# Maximum thickness of interface-stabilised cubic AlN between TiN

**Result.** Let $D(h)$ be the free energy per area of a stack with a cubic AlN layer of thickness $h$, minus that of the stack with the same amount of AlN as wurtzite. Then

$$D(h)=\Delta F\,h-\Delta G,\qquad h_c=\frac{\Delta G}{\Delta F},$$

and the cubic layer is thermodynamically favoured for $h<h_c$.

**Premises.** $\Delta F>0$ is the excess of bulk free energy plus strain energy of the cubic phase, per volume of cubic AlN. $\Delta G>0$ is its saving in interface energy, summed over both interfaces. Both are independent of $h$. The TiN has the same free energy in both stacks, and the temperature is fixed.

**Inference from data.** For $n$ pairs $(h_i,D_i)$ with means $\bar h,\bar D$ and $S=\sum_i(h_i-\bar h)^2$, least squares gives

$$\Delta F=\frac{\sum_i(h_i-\bar h)D_i}{S},\qquad \Delta G=\Delta F\,\bar h-\bar D,\qquad h_c=\bar h-\frac{\bar D}{\Delta F}.$$

If the $h_i$ are exact and the $D_i$ have independent errors of standard deviation $s$, then, to first order in the errors for $h_c$,

$$\sigma_F=\frac{s}{\sqrt S},\qquad \sigma_G=s\sqrt{\frac1n+\frac{\bar h^2}{S}},\qquad \sigma_{h_c}=\frac{s}{\Delta F}\sqrt{\frac1n+\frac{(h_c-\bar h)^2}{S}}.$$

## Problem

The following values, made for this exercise and rounded, represent calculated free-energy differences, with $s$ = 0.05 J/m². Find $\Delta F$, $\Delta G$ and $h_c$ with their errors.

| $h$ (nm) | $D$ (J/m²) |
|---|---|
| 1.0 | −1.71 |
| 2.0 | −0.15 |
| 3.0 | 1.59 |
| 4.0 | 3.17 |

## Answer

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $\Delta F$ | 1.638 | 0.022 | J/(m² nm) |
| $\Delta G$ | 3.370 | 0.061 | J/m² |
| $h_c$ | 2.057 | 0.016 | nm |

## Proof

**Critical thickness.** The cubic phase costs $\Delta F\,h$ per area and saves $\Delta G$, which gives $D(h)$. Since $\Delta F>0$, $D$ rises with $h$ and changes from negative to positive at $h_c$.

**Estimates.** Write the line as $D=a+b(h-\bar h)$. Because $\sum_i(h_i-\bar h)=0$, the conditions for the least sum of squares separate into $a=\bar D$ and $b=\sum_i(h_i-\bar h)D_i/S$. Comparison with $D(h)$ gives $\Delta F=b$ and $\Delta G=b\bar h-a$; the zero of the line is $h_c$.

At what thickness does the cubic layer lose its thermodynamic advantage? The plot shows the four values of the problem and the fitted line $D(h)=\Delta F\,h-\Delta G$, with $\Delta F$ = 1.638 J/(m² nm) and $\Delta G$ = 3.370 J/m² held fixed. The line starts at $-\Delta G$ for $h=0$ and crosses zero at $h_c$ = 2.057 nm, so the cubic layer is favoured to the left of this crossing and wurtzite to the right.

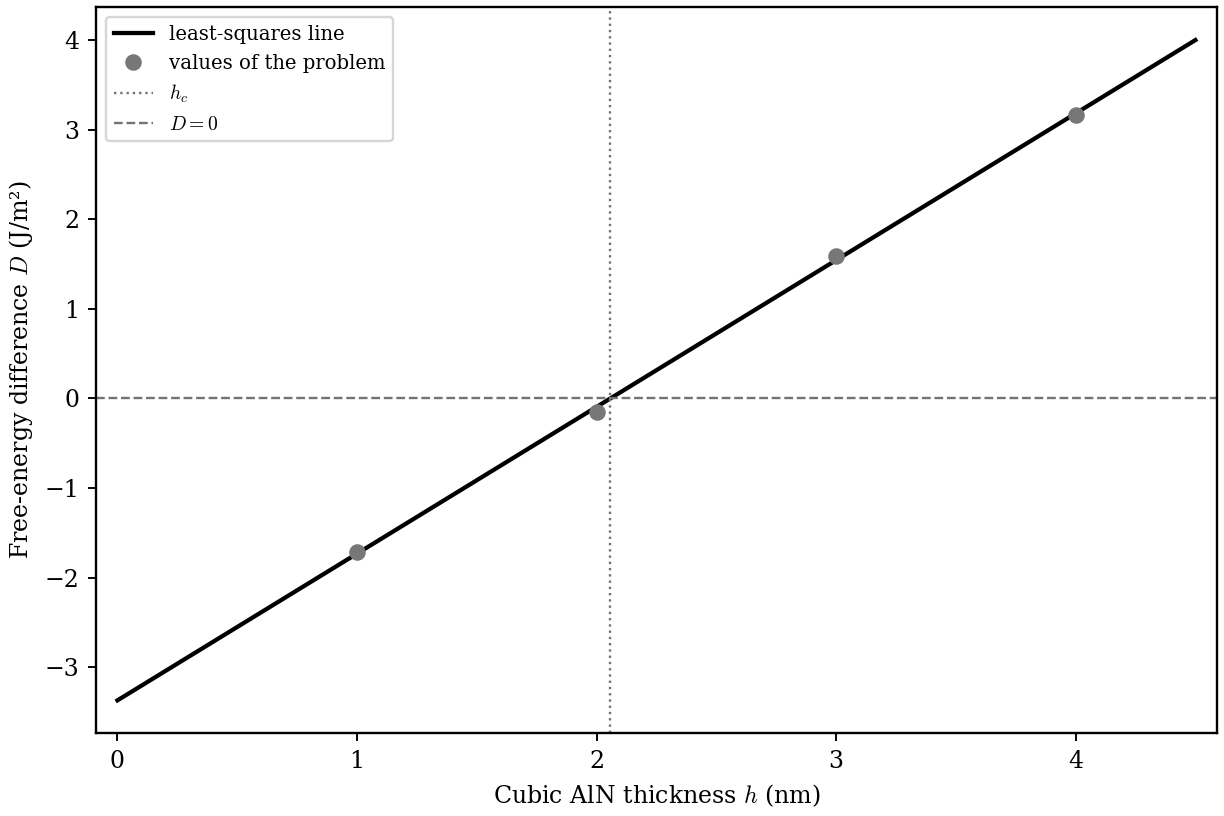

**Errors.** The variances of $a$ and $b$ are $s^2/n$ and $s^2/S$. Their covariance is $s^2\sum_i(h_i-\bar h)/(nS)=0$. This gives $\sigma_F$ and $\sigma_G$. Differentiating $h_c=\bar h-a/b$ and using $a/b=\bar h-h_c$,

$$\delta h_c=-\frac{1}{b}\left[\delta a+(h_c-\bar h)\,\delta b\right].$$

Since the covariance of $a$ and $b$ is zero, adding the variances of the two terms gives $\sigma_{h_c}$.

**Common error.** An error $c$ shared by all $D_i$ leaves $\Delta F$ unchanged and shifts $h_c$ by $-c/\Delta F$, whatever $n$ is. For $c=s$ the shift has magnitude 0.031 nm, larger than $\sigma_{h_c}$.

**Kinetics.** For $h>h_c$, conversion to wurtzite lowers the free energy by $\Delta F(h-h_c)$ per area. This fixes the direction of the change, not its rate. If a barrier separates the two states, a cubic layer can persist beyond $h_c$, so its survival at some thickness does not prove that $h_c$ is larger.